# Thermal drift rate of a ring resonance

**Student:** A ring resonator warms up and its resonance moves. I want a formula for the rate, and I want to know what goes into it.

**Lecturer:** Then we start with the premises.

1. One guided mode circulates. Its round-trip phase is $2\pi n_\text{eff}L/\lambda$, where $\lambda$ is the vacuum wavelength, $n_\text{eff}$ the real effective index and $L$ the length of the closed path. The coupler adds no further phase.
2. The ring, its cladding and the wafer share one temperature $T$.
3. $n_\text{eff}(\lambda,T)$ and $L(T)$ are continuously differentiable.

Resonance means that the round-trip phase is a whole multiple of $2\pi$:

$$m\lambda = n_\text{eff}(\lambda,T)\,L(T),\qquad m=1,2,3,\dots$$

**Student:** Why may I keep $m$ fixed? If $L$ grows, more wavelengths could fit into the ring.

**Lecturer:** We follow one resonance continuously in temperature. Along it, $m=n_\text{eff}L/\lambda$ is a continuous function of $T$, and it takes integer values. A continuous function with integer values on an interval is constant, so $m$ stays fixed.

**Student:** Fine. What do you call expansion, and which group index do you mean?

**Lecturer:** The expansion coefficient is that of the path the light follows:

$$\alpha=\frac{1}{L}\frac{dL}{dT}.$$

For the group index, write $k=2\pi/\lambda$, so that the angular frequency is $\omega=ck$ and the propagation constant is $\beta=n_\text{eff}k$. At fixed temperature,

$$n_g=c\,\frac{\partial\beta}{\partial\omega}=\frac{\partial(n_\text{eff}k)}{\partial k}=n_\text{eff}+k\frac{\partial n_\text{eff}}{\partial k}.$$

Since $k$ is inversely proportional to $\lambda$, we have $k\,\partial/\partial k=-\lambda\,\partial/\partial\lambda$. Hence

$$n_g=n_\text{eff}-\lambda\left(\frac{\partial n_\text{eff}}{\partial\lambda}\right)_T.$$

I take $n_g>0$ as the fourth premise.

**Student:** Where does that premise do any work?

**Lecturer:** It guarantees that the resonance has a well-defined slope. Put the condition in the form

$$F(\lambda,T)=\frac{n_\text{eff}(\lambda,T)\,L(T)}{\lambda}=m.$$

Its derivative with respect to wavelength is

$$\left(\frac{\partial F}{\partial\lambda}\right)_T=\frac{L}{\lambda}\left(\frac{\partial n_\text{eff}}{\partial\lambda}\right)_T-\frac{n_\text{eff}L}{\lambda^2}=-\frac{n_gL}{\lambda^2}.$$

With $n_g>0$ and $L>0$ this is not zero. The implicit function theorem then gives a differentiable resonance wavelength $\lambda(T)$ near any starting point that satisfies the condition.

**Student:** And the temperature derivative?

**Lecturer:** At fixed wavelength, both the index and the length change:

$$\left(\frac{\partial F}{\partial T}\right)_\lambda=\frac{L}{\lambda}\left[\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda+n_\text{eff}\,\alpha\right].$$

Along the resonance $F$ keeps the value $m$, so its total derivative vanishes:

$$-\frac{n_gL}{\lambda^2}\frac{d\lambda}{dT}+\frac{L}{\lambda}\left[\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda+n_\text{eff}\,\alpha\right]=0.$$

Multiply by $\lambda^2/(n_gL)$ and solve:

$$\boxed{\frac{d\lambda}{dT}=\frac{\lambda}{n_g}\left[\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda+n_\text{eff}\,\alpha\right]}$$

The length $L$ has cancelled and $m$ does not appear. Two rings with the same $\lambda$, $n_g$, $n_\text{eff}$, $\alpha$ and index derivative therefore drift at the same rate, whatever their circumference.

**Student:** I object. I can take the logarithm of $\lambda=n_\text{eff}L/m$ and differentiate. That gives

$$\frac{1}{\lambda}\frac{d\lambda}{dT}=\frac{1}{n_\text{eff}}\frac{dn_\text{eff}}{dT}+\alpha,$$

and there is no group index in it.

**Lecturer:** Your equation is correct, and its derivative is a total one. As the ring warms, the resonance wavelength moves, and the index is evaluated at the moving wavelength:

$$\frac{dn_\text{eff}}{dT}=\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda+\left(\frac{\partial n_\text{eff}}{\partial\lambda}\right)_T\frac{d\lambda}{dT}.$$

Insert this and collect the terms with $d\lambda/dT$:

$$\frac{d\lambda}{dT}\left[1-\frac{\lambda}{n_\text{eff}}\left(\frac{\partial n_\text{eff}}{\partial\lambda}\right)_T\right]=\frac{\lambda}{n_\text{eff}}\left[\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda+n_\text{eff}\,\alpha\right].$$

The bracket on the left is $n_g/n_\text{eff}$. Dividing by it returns the boxed result.

**Student:** So the mistake would be to put the fixed-wavelength derivative into my equation.

**Lecturer:** Yes. That would multiply the rate by $n_g/n_\text{eff}$.

**Student:** Now make it concrete: an amorphous silicon ring with oxide cladding. Where does the oxide enter?

**Lecturer:** Through the index derivative. For the illustration I use a model in which $n_\text{eff}$ depends on temperature through the core index $n_\text{co}$ and the cladding index $n_\text{cl}$ alone. The chain rule gives

$$\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda=S_\text{co}\frac{dn_\text{co}}{dT}+S_\text{cl}\frac{dn_\text{cl}}{dT},\qquad S_i=\frac{\partial n_\text{eff}}{\partial n_i}.$$

Each $S_i$ is taken at fixed wavelength and geometry, with the other index fixed. The derivatives of the material indices are also at fixed wavelength.

**Student:** And the expansion coefficient? The ring is amorphous. You can't hand me a number for crystalline silicon.

**Lecturer:** I can if the crystal sets the length. The model assumes that ring and oxide are bonded to a thick crystalline silicon wafer and follow its in-plane expansion. Then $\alpha$ is the wafer's coefficient. Its compiled value is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL).

The other inputs are as follows.

| Quantity | Value | Status |
|---|---|---|
| resonance wavelength $\lambda$ at 293 K | 1550 nm | given |
| mode order $m$ | 100 | given |
| $n_\text{eff}$ | 2.4 | assumed |
| $-(\partial n_\text{eff}/\partial\lambda)_T$ | 0.0012 per nm | assumed |
| $S_\text{co}$ | 1.1 | assumed |
| $S_\text{cl}$ | 0.2 | assumed |
| $dn_\text{co}/dT$ | 2 × 10⁻⁴ per K | assumed |
| $dn_\text{cl}/dT$ | 10⁻⁵ per K | assumed |

**Student:** Then I can do the arithmetic. The group index is $n_\text{eff}-\lambda\,\partial n_\text{eff}/\partial\lambda$, which comes to 4.26. The index derivative is 2.22 × 10⁻⁴ per K, and $n_\text{eff}\alpha$ is 6.24 × 10⁻⁶ per K.

**Lecturer:** Put them into the boxed formula.

**Student:** The drift rate is 0.0830 nm/K, towards longer wavelength. Expansion supplies 2.7 % of it.

**Lecturer:** Now repeat it with your logarithmic equation.

**Student:** The total derivative of the index is the fixed-wavelength one minus 0.0012 per nm times the drift rate. That leaves 1.22 × 10⁻⁴ per K. Dividing by $n_\text{eff}$, adding $\alpha$ and multiplying by $\lambda$ gives 0.0830 nm/K, the same rate. With the fixed-wavelength derivative in its place I would have found 0.147 nm/K, too large by a factor of 1.77.

**Lecturer:** Good.

The two curves start together at zero dispersion and separate as $-(\partial n_\text{eff}/\partial\lambda)_T$ grows: the boxed rate falls, while the mistaken rate, with the fixed-wavelength derivative in your logarithmic equation, stays constant. Here only the dispersion varies; $\lambda=$ 1550 nm, $n_\text{eff}=$ 2.4, $\alpha$ and the fixed-wavelength index derivative keep their values for the model ring.

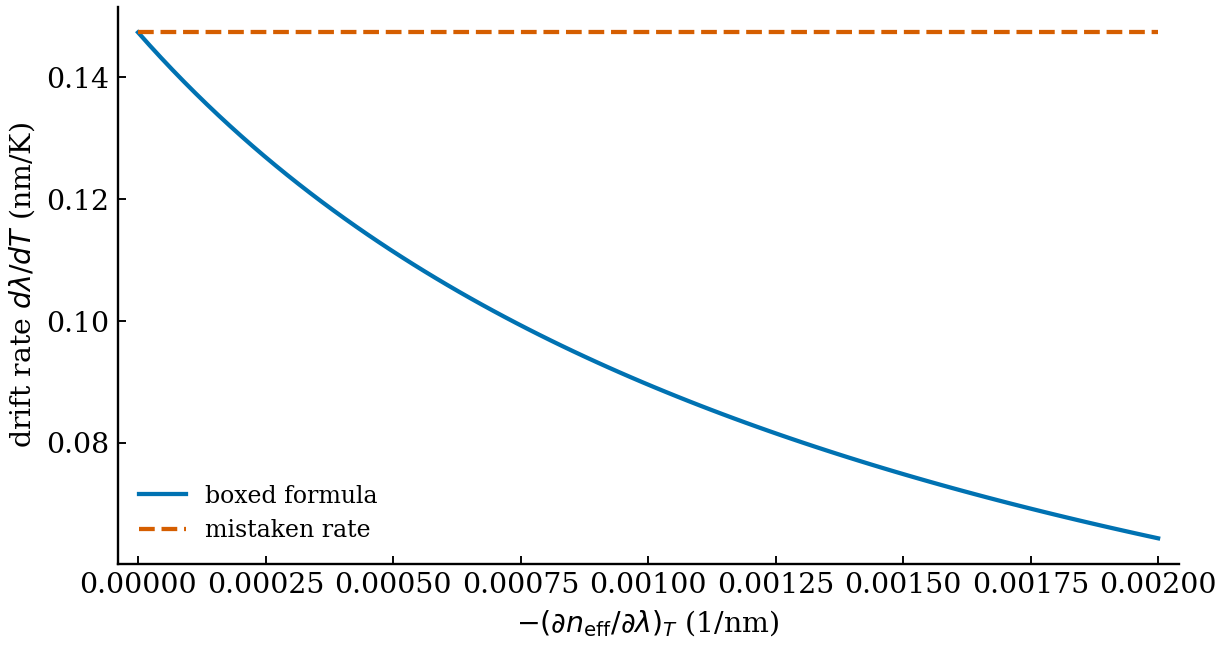

**Student:** One more objection. The formula is a slope at one temperature. What if the chip warms by 10 K?

**Lecturer:** Then we solve the resonance condition itself at the higher temperature. Let the model keep its coefficients constant over this interval, including $\alpha$. With $\Delta T$ the temperature rise and $\lambda_0$, $n_0$, $L_0$ the starting values, the definition of $\alpha$ integrates to $L=L_0e^{\alpha\Delta T}$, and the condition reads

$$m\lambda=\left[n_0+\left(\frac{\partial n_\text{eff}}{\partial\lambda}\right)_T(\lambda-\lambda_0)+\left(\frac{\partial n_\text{eff}}{\partial T}\right)_\lambda\Delta T\right]L_0e^{\alpha\Delta T}.$$

The starting length is $L_0=m\lambda_0/n_0$, or 6.46 × 10⁴ nm.

**Student:** And the two shifts?

**Lecturer:** The slope times the temperature rise gives 0.830 nm. The root of the full condition gives 0.830 nm. They differ by less than one part in a thousand. Because the index coefficients are assumed, this shift and the drift rate of **0.0830 nm/K** belong to the model ring.